\section*{Two noisy tools and one straight line}

An inline X-ray fluorescence (XRF) tool is to be matched to an X-ray reflectivity (XRR) tool for the thickness of a ruthenium film. Each of $n$ wafers is read once on each tool. Matching means finding the straight line that connects the error-free responses of the two tools, so that an XRF reading can be converted to the XRR scale without a systematic error at any thickness. We solve this problem in closed form for four wafers and then show that the solution for any number of wafers has the same form.

Let $t_i$ be the thickness of wafer $i$, defined as the value that the XRR tool would report without random error. The XRR reading $x_i$ and the XRF reading $y_i$, both in units of length, are modelled as
\begin{equation}\label{eq:model}
x_i=t_i+e_i,\qquad y_i=\alpha+\beta t_i+f_i .
\end{equation}
The offset $\alpha$ and the gain $\beta>0$ are the same for all wafers and are the quantities sought. The $t_i$ are fixed, unknown and not all equal. The errors $e_i$ and $f_i$ are mutually independent Gaussian variables with zero mean and with positive variances $\sigma_x^2$ and $\sigma_y^2$ that do not depend on the wafer. The ratio
\begin{equation}\label{eq:d}
d=\frac{\sigma_y^2}{\sigma_x^2}
\end{equation}
is taken as known. It is a ratio of variances, with the tool on the vertical axis in the numerator.

A bar denotes an average over the wafers. For any two lists of $n$ numbers we define the centred moment
\begin{equation}
S_{xy}=\frac1n\sum_{i=1}^n (x_i-\bar x)(y_i-\bar y),
\end{equation}
and we write $s^2=S_{tt}$ for the spread of the thicknesses. Inserting Eq.~\eqref{eq:model} gives
\begin{equation}\label{eq:expand}
\begin{aligned}
S_{xx}&=s^2+2S_{te}+S_{ee},\\
S_{xy}&=\beta s^2+\beta S_{te}+S_{tf}+S_{ef},\\
S_{yy}&=\beta^2s^2+2\beta S_{tf}+S_{ff}.
\end{aligned}
\end{equation}
The \emph{reliability} of $x$ compares the thickness spread with the sum of that spread and the XRR error variance:
\begin{equation}\label{eq:lambda}
\lambda=\frac{s^2}{s^2+\sigma_x^2}.
\end{equation}
It lies between 0 and 1, and it depends on the choice of wafers as well as on the tool.

\section*{The four-wafer model}

To separate the systematic effect of noise from chance correlations, we look for a data set in which the cross moments $S_{te}$, $S_{tf}$ and $S_{ef}$ vanish, while $S_{ee}=\sigma_x^2$ and $S_{ff}=\sigma_y^2$. The centred lists of $t$, $e$ and $f$ must then be three nonzero, mutually orthogonal vectors. Being centred, each is also orthogonal to $(1,\dots,1)$. Four nonzero orthogonal vectors need at least four dimensions, so no such set has fewer than four wafers.

Four wafers are enough. Take the sign patterns
\begin{equation}
\begin{aligned}
p&=(-1,-1,+1,+1),\\
u&=(-1,+1,-1,+1),\\
v&=(+1,-1,-1,+1).
\end{aligned}
\end{equation}
Each has mean 0 and mean square 1, and the product of any two has mean 0. Set
\begin{equation}\label{eq:four}
t_i=t_0+s\,p_i,\qquad e_i=\sigma_x u_i,\qquad f_i=\sigma_y v_i .
\end{equation}
There are two thin wafers and two thick ones, and every reading is off by one standard deviation. These errors are one chosen outcome of the model. The fits below are given the eight readings and, where they need it, $d$; they are given neither the thicknesses nor the sign patterns.

The means are $\bar x=t_0$ and $\bar y=\alpha+\beta t_0$, and Eq.~\eqref{eq:expand} reduces to
\begin{equation}\label{eq:mom}
S_{xx}=s^2+\sigma_x^2,\qquad S_{xy}=\beta s^2,\qquad S_{yy}=\beta^2s^2+\sigma_y^2 .
\end{equation}
Noise has increased $S_{xx}$ and $S_{yy}$ and has left $S_{xy}$ unchanged.

\section*{Why ordinary regression misses the gain}

Consider a trial line $y=a+bx$ with vertical residuals $r_i=y_i-a-bx_i$. For any data set and any slope $b$, the mean square residual is smallest when the residuals average to zero, that is, when
\begin{equation}\label{eq:a}
a=\bar y-b\bar x .
\end{equation}
With this intercept the mean square residual is
\begin{equation}\label{eq:M}
M(b)=S_{yy}-2bS_{xy}+b^2S_{xx}.
\end{equation}
Ordinary least squares (OLS) minimises $M$, which gives $b_{\mathrm{OLS}}=S_{xy}/S_{xx}$.

On the four wafers the residual is $r_i=(\beta-b)s\,p_i+\sigma_yv_i-b\sigma_xu_i$. The three patterns are orthogonal, so their mean squares add:
\begin{equation}\label{eq:M4}
M(b)=s^2(b-\beta)^2+\sigma_y^2+b^2\sigma_x^2 .
\end{equation}
The first term penalises a wrong slope, and the second is a constant. The third is the XRR error carried into the vertical direction by the line. It grows with $b^2$, so the fit can lower $M$ by making the line flatter than the true one. The minimum lies at
\begin{equation}\label{eq:ols}
b_{\mathrm{OLS}}=\frac{\beta s^2}{s^2+\sigma_x^2}=\lambda\beta .
\end{equation}
The slope is attenuated by the reliability of $x$. The XRF variance $\sigma_y^2$ does not appear, so a quieter XRF tool would leave this attenuation as it is.

Exchanging the axes gives an error of the opposite sign. Regression of $x$ on $y$ has slope $S_{xy}/S_{yy}$. Drawn in the original axes, this reverse regression line has slope
\begin{equation}\label{eq:rev}
b_{\mathrm{rev}}=\frac{S_{yy}}{S_{xy}}=\beta+\frac{\sigma_y^2}{\beta s^2},
\end{equation}
which exceeds $\beta$. On the four wafers the two regressions therefore bracket the gain, and neither equals it.

\section*{The likelihood treats both errors}

The unknowns in Eq.~\eqref{eq:model} are the line and all $n$ thicknesses. For trial values $a$, $b$ and $\tau_1,\dots,\tau_n$, the Gaussian premises and $\sigma_y^2=d\sigma_x^2$ give the log-likelihood
\begin{equation}\label{eq:L}
\begin{aligned}
\ln L&=-n\ln\!\left(2\pi\sqrt d\,\sigma_x^2\right)-\frac{W}{2\sigma_x^2},\\
W&=\sum_{i=1}^n\left[(x_i-\tau_i)^2+\frac{(y_i-a-b\tau_i)^2}{d}\right].
\end{aligned}
\end{equation}
At any fixed $\sigma_x$, maximising $L$ means minimising $W$. Since $W$ contains $d$ but not $\sigma_x$, the ratio of the variances is enough to fix the line.

Each $\tau_i$ occurs in one term of the sum, and that term is quadratic in it. Completing the square gives
\begin{equation}\label{eq:square}
(x_i-\tau_i)^2+\frac{(y_i-a-b\tau_i)^2}{d}
=\frac{r_i^2}{d+b^2}+\frac{d+b^2}{d}\left(\tau_i-x_i-\frac{b\,r_i}{d+b^2}\right)^2 .
\end{equation}
The best $\tau_i$ makes the last bracket vanish and leaves $r_i^2/(d+b^2)$. The denominator does not contain $a$, so the best intercept is again Eq.~\eqref{eq:a}. What remains of $W/n$ is a function of the slope alone:
\begin{equation}\label{eq:Q}
Q(b)=\frac{M(b)}{d+b^2}=\frac{S_{yy}-2bS_{xy}+b^2S_{xx}}{d+b^2}.
\end{equation}
The slope that minimises $Q$ is the maximum-likelihood slope, called the Deming slope $\hat b$. Equations~\eqref{eq:L} to \eqref{eq:Q} hold for any $n$.

Now insert the four-wafer result, Eq.~\eqref{eq:M4}. Its two noise terms combine to $\sigma_y^2+b^2\sigma_x^2=(d+b^2)\sigma_x^2$, which is the denominator of $Q$ times a constant. Hence
\begin{equation}\label{eq:Q4}
Q(b)=\sigma_x^2+\frac{s^2(b-\beta)^2}{d+b^2}.
\end{equation}
The noise now contributes the same amount at every slope and no longer favours a flat line. The second term is zero at $b=\beta$ and positive elsewhere. Thus $\hat b=\beta$, and Eq.~\eqref{eq:a} returns the intercept $\alpha$. The four-wafer model is solved, for noise of any size.

\section*{The four wafers in numbers}

All parameters of this example are assumed values for a model pair of tools, and the results belong to that model. We assume a mean Ru thickness $t_0$ of 5.0 nm, a spread $s$ of 0.20 nm, an XRR error $\sigma_x$ of 0.10 nm, an XRF error $\sigma_y$ of 0.05 nm, an offset $\alpha$ of 0.10 nm and a gain $\beta$ of 1.05. The variance ratio $d$ is then 0.25 and the reliability $\lambda$ is 0.80. Equations~\eqref{eq:model} and \eqref{eq:four} give these readings.

\begin{center}
\begin{tabular}{cccc}
\hline
Wafer & $t_i$ (nm) & XRR $x_i$ (nm) & XRF $y_i$ (nm)\\
\hline
1 & 4.80 & 4.70 & 5.19\\
2 & 4.80 & 4.90 & 5.09\\
3 & 5.20 & 5.10 & 5.51\\
4 & 5.20 & 5.30 & 5.61\\
\hline
\end{tabular}
\end{center}

The means $\bar x$ and $\bar y$ are 5.00 nm and 5.35 nm. The moments $S_{xx}$, $S_{xy}$ and $S_{yy}$ are 0.0500, 0.0420 and 0.0466 nm$^2$.

To judge a fitted line, use it to convert the XRF reading of a new wafer into $(y-a)/b$. A wafer of thickness $t$ has the mean XRF reading $\alpha+\beta t$, and Eq.~\eqref{eq:a} gives $a=\alpha+(\beta-b)t_0$. The mean converted value therefore differs from $t$ by
\begin{equation}\label{eq:delta}
\Delta(t)=\left(\frac{\beta}{b}-1\right)(t-t_0).
\end{equation}
The table lists the three fits, with $\Delta$ evaluated for a wafer of 5.5 nm.

\begin{center}
\begin{tabular}{lccc}
\hline
Fit & Slope & Intercept (nm) & $\Delta$ (nm)\\
\hline
OLS & 0.840 & 1.150 & 0.125\\
Deming & 1.050 & 0.100 & 0\\
Reverse & 1.110 & -0.198 & -0.027\\
\hline
\end{tabular}
\end{center}

The model XRF tool overstates thickness differences, since its gain exceeds 1. The OLS slope is below 1 and suggests that it understates them, so a correction based on OLS changes the gain in the wrong direction. By Eq.~\eqref{eq:delta}, all three lines give $\Delta=0$ at $t=t_0$. A check wafer at the mean thickness of the matching set cannot reveal the wrong slope.

\section*{The general statement}

Take any data set with $S_{xy}\neq0$. Differentiating Eq.~\eqref{eq:Q} gives
\begin{equation}\label{eq:g}
Q'(b)=\frac{2g(b)}{(d+b^2)^2},\qquad
g(b)=S_{xy}b^2-(S_{yy}-dS_{xx})\,b-dS_{xy}.
\end{equation}
The quadratic $g$ has two real roots whose product is $-d$, so one is positive and one is negative. The root with the sign of $S_{xy}$ is
\begin{equation}\label{eq:deming}
\hat b=\frac{S_{yy}-dS_{xx}+\sqrt{(S_{yy}-dS_{xx})^2+4dS_{xy}^2}}{2S_{xy}},
\end{equation}
because the square root exceeds $|S_{yy}-dS_{xx}|$ and makes the numerator positive. A common factor in the three moments cancels, so sums of squares, or moments with divisor $n-1$, give the same slope.

To prove that this root is the global minimum, define
\begin{equation}
K=\frac{S_{xy}}{\hat b}>0,\qquad V=S_{xx}-K .
\end{equation}
These two definitions, together with the equation $g(\hat b)=0$ divided by $\hat b$, can be written as
\begin{equation}\label{eq:genmom}
S_{xx}=K+V,\qquad S_{xy}=\hat bK,\qquad S_{yy}=\hat b^2K+dV .
\end{equation}
This is Eq.~\eqref{eq:mom} with $K$ in place of $s^2$, $V$ in place of $\sigma_x^2$ and $\hat b$ in place of $\beta$. The algebra that led to Eq.~\eqref{eq:Q4} therefore applies again:
\begin{equation}\label{eq:Qgen}
Q(b)=V+\frac{K(b-\hat b)^2}{d+b^2}.
\end{equation}
Since $K>0$, the unique minimum is at $\hat b$, and Eq.~\eqref{eq:deming} is the maximum-likelihood slope. Moreover $V=Q(\hat b)$ is a mean of squares divided by a positive number, so $V\geq0$.

Every data set with $S_{xy}>0$ thus has the same three moments as a four-wafer set with gain $\hat b$, spread $\sqrt K$ and errors $\sqrt V$ and $\sqrt{dV}$. The Deming fit finds that set and reports its gain. Equation~\eqref{eq:genmom} also gives
\begin{equation}\label{eq:genols}
b_{\mathrm{OLS}}=\frac{K}{K+V}\,\hat b ,
\end{equation}
so in each such data set the OLS slope is the Deming slope times the fitted reliability $K/(K+V)$.

For the four wafers of Eq.~\eqref{eq:four}, the general formula can be evaluated by hand. The noise cancels in the combination
\begin{equation}
S_{yy}-dS_{xx}=(\beta^2-d)s^2+\sigma_y^2-d\sigma_x^2=(\beta^2-d)s^2 ,
\end{equation}
and the quantity under the root becomes a perfect square:
\begin{equation}
(\beta^2-d)^2s^4+4d\beta^2s^4=(\beta^2+d)^2s^4 .
\end{equation}
Equation~\eqref{eq:deming} gives $\hat b=2\beta^2s^2/(2\beta s^2)=\beta$, in agreement with Eq.~\eqref{eq:Q4}. In the numerical example $S_{yy}-dS_{xx}$ is 0.0341 nm$^2$ and the square root is 0.0541 nm$^2$. Their sum, divided by $2S_{xy}$, which is 0.0840 nm$^2$, gives 1.050.

\section*{What changes when the errors are random}

The equality $\hat b=\beta$ rested on the vanishing cross moments. As a second outcome, keep the wafers and the XRR readings but let $f_i=\sigma_yp_i$. These errors have the same sum of squares as before, and hence the same probability density, but they line up with the thickness. Now $S_{xy}$ is 0.0520 nm$^2$ and $S_{yy}$ is 0.0676 nm$^2$. The Deming slope is 1.258, the fitted reliability is 0.827, and their product is the OLS slope 1.040, as Eq.~\eqref{eq:genols} requires. In this outcome OLS happens to lie closer to the true gain. A single small data set therefore does not rank the two methods.

To compare them under random errors, let $n$ grow with $s^2$ held fixed. The cross moments $S_{te}$, $S_{tf}$ and $S_{ef}$ have zero mean and variances $s^2\sigma_x^2/n$, $s^2\sigma_y^2/n$ and $(n-1)\sigma_x^2\sigma_y^2/n^2$. The quantity $nS_{ee}/\sigma_x^2$ has a chi-squared distribution with $n-1$ degrees of freedom, so $S_{ee}$ has mean $(n-1)\sigma_x^2/n$ and variance $2(n-1)\sigma_x^4/n^2$; the same holds for $S_{ff}$ with $\sigma_y$. All these variances tend to zero. By Chebyshev's inequality, the moments in Eq.~\eqref{eq:expand} converge in probability to those in Eq.~\eqref{eq:mom}. Both slopes are continuous functions of the moments at that point, so
\begin{equation}\label{eq:limit}
\hat b\to\beta,\qquad b_{\mathrm{OLS}}\to\lambda\beta
\end{equation}
in probability. The four-wafer model reproduces the large-sample limit of both methods. Adding wafers at the same spread makes the OLS slope settle on the attenuated value.

The scatter of $\hat b$ about its limit follows from the same quadratic. Define $q_i=y_i-\alpha-\beta x_i$ and $w_i=\beta y_i+d\,x_i$. Expanding their centred moment shows that $S_{qw}=-g(\beta)$. The roots of $g$ are $\hat b$ and $-d/\hat b$, so $g(\beta)=(\beta-\hat b)(\beta S_{xy}+dK)$, and
\begin{equation}\label{eq:err}
\hat b-\beta=\frac{S_{qw}}{\beta S_{xy}+dK}.
\end{equation}
By Eq.~\eqref{eq:model},
\begin{equation}
q_i=f_i-\beta e_i,\qquad
w_i=\alpha\beta+(\beta^2+d)t_i+(\beta f_i+d\,e_i).
\end{equation}
Their covariance is $\beta\sigma_y^2-\beta d\sigma_x^2=0$. Being jointly Gaussian, they are independent. For given $w_i$, the moment $S_{qw}$ is then a linear combination of the Gaussian $q_i$, with mean zero and variance $(\beta^2+d)\sigma_x^2S_{ww}/n$.

As $n$ grows, $S_{ww}$ tends to $(\beta^2+d)^2s^2+d(\beta^2+d)\sigma_x^2$, and the denominator of Eq.~\eqref{eq:err} tends to $(\beta^2+d)s^2$. By Slutsky's theorem, $\sqrt n\,(\hat b-\beta)$ has a limiting Gaussian distribution with zero mean and variance
\begin{equation}\label{eq:var}
\omega^2=(\beta^2+d)\frac{\sigma_x^2}{s^2}+d\,\frac{\sigma_x^4}{s^4}.
\end{equation}
For the model tools and 100 wafers, the large-sample standard error $\omega/\sqrt n$ is 0.059. This is smaller than the OLS shift $(1-\lambda)\beta$ of 0.21, but larger than the gain mismatch $\beta-1$ that is to be measured. Both the standard error and the shift fall as $\sigma_x/s$ falls. Widening the spread $s$ to 1.0 nm, over which the response is taken to remain linear, lowers the standard error to 0.012 and the OLS shift to 0.010.

\section*{What a wrong variance ratio does}

Suppose that Eq.~\eqref{eq:deming} is evaluated with a ratio $d'$ in place of $d$. Let $S_{xy}>0$, and let the points not all lie on one line. The Cauchy--Schwarz inequality then gives $S_{xy}^2<S_{xx}S_{yy}$, which is the statement $b_{\mathrm{OLS}}<b_{\mathrm{rev}}$. Solving $g(b)=0$ for the ratio shows which $d'$ produces a given positive slope:
\begin{equation}\label{eq:dprime}
d'=b_{\mathrm{OLS}}\,\frac{b}{b-b_{\mathrm{OLS}}}\,(b_{\mathrm{rev}}-b).
\end{equation}
The right side is positive for $b$ between $b_{\mathrm{OLS}}$ and $b_{\mathrm{rev}}$, and negative for positive $b$ outside that interval. Inside it, the fraction and the last bracket are both positive and both decrease with $b$. The fitted slope therefore falls steadily from $b_{\mathrm{rev}}$ to $b_{\mathrm{OLS}}$ as $d'$ rises from zero to infinity. OLS is the limit that assigns all the error to the XRF tool, and reverse regression is the limit that assigns it all to the XRR tool. For the four wafers of the numerical example the slopes are as follows.

\begin{center}
\begin{tabular}{llc}
\hline
Ratio used & Meaning & Slope\\
\hline
$d'\to0$ & reverse regression & 1.110\\
$d'=d$ & correct ratio & 1.050\\
$d'=1$ & errors taken as equal & 0.960\\
$d'=1/d$ & ratio entered upside down & 0.882\\
$d'\to\infty$ & OLS & 0.840\\
\hline
\end{tabular}
\end{center}

Taking the errors as equal, or inverting the ratio, puts the slope on the wrong side of 1 in this example. For a small change of the ratio, implicit differentiation of $g=0$ at the moments of Eq.~\eqref{eq:mom} gives
\begin{equation}\label{eq:sens}
\left.\frac{\partial\hat b}{\partial\ln d'}\right|_{d'=d}
=-\frac{\beta d}{\beta^2+d}\,\frac{\sigma_x^2}{s^2},
\end{equation}
which is −0.049 for the model tools. A wider thickness spread thus also makes the slope less sensitive to the ratio.

The plot below shows the four-wafer slope against the ratio $d'$ used in the fit for two spreads, with $\sigma_x$ and $\sigma_y$ held at 0.10 nm and 0.05 nm; both curves pass through the true gain of 1.05 at $d'=d$. For a spread of 0.20 nm the slope falls from $b_{\mathrm{rev}}$ to $b_{\mathrm{OLS}}$ and drops below 1 once $d'$ exceeds 0.575. For a spread of 1.0 nm it stays between 1.040 and 1.052, whatever ratio is entered.

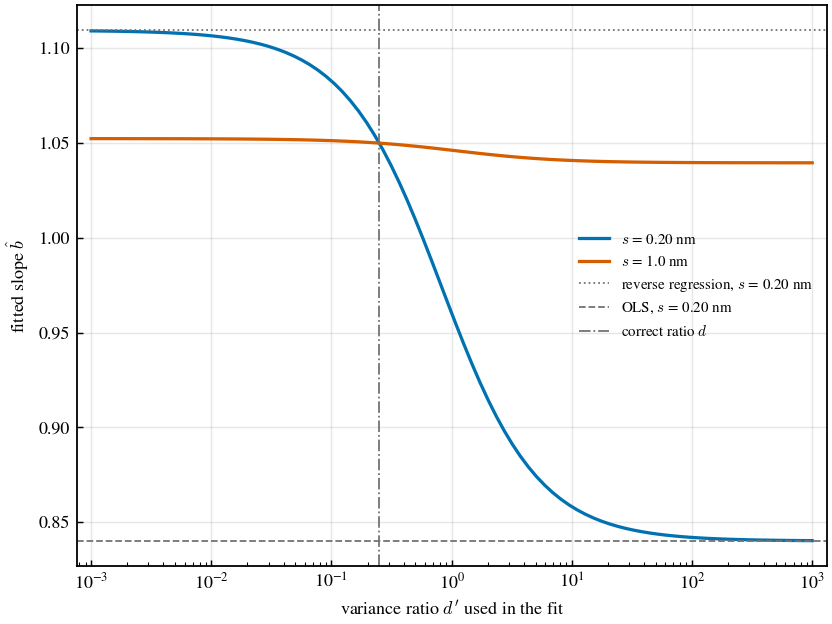

The three moments cannot supply $d$ themselves: by Eq.~\eqref{eq:genmom}, every positive $d'$ has its own four-wafer set that reproduces them. The ratio needs further information. If repeated readings of one wafer draw $e$ and $f$ afresh from the distributions of Eq.~\eqref{eq:model}, their sample variances with divisor one less than the number of repeats are unbiased estimates of $\sigma_x^2$ and $\sigma_y^2$. If each point of the matching study is itself the average of $m_x$ such XRR readings and $m_y$ such XRF readings, the error variances become $\sigma_x^2/m_x$ and $\sigma_y^2/m_y$. The ratio to enter in Eq.~\eqref{eq:deming} is then $d\,m_x/m_y$, and the reliability that attenuates the OLS slope is $s^2/(s^2+\sigma_x^2/m_x)$.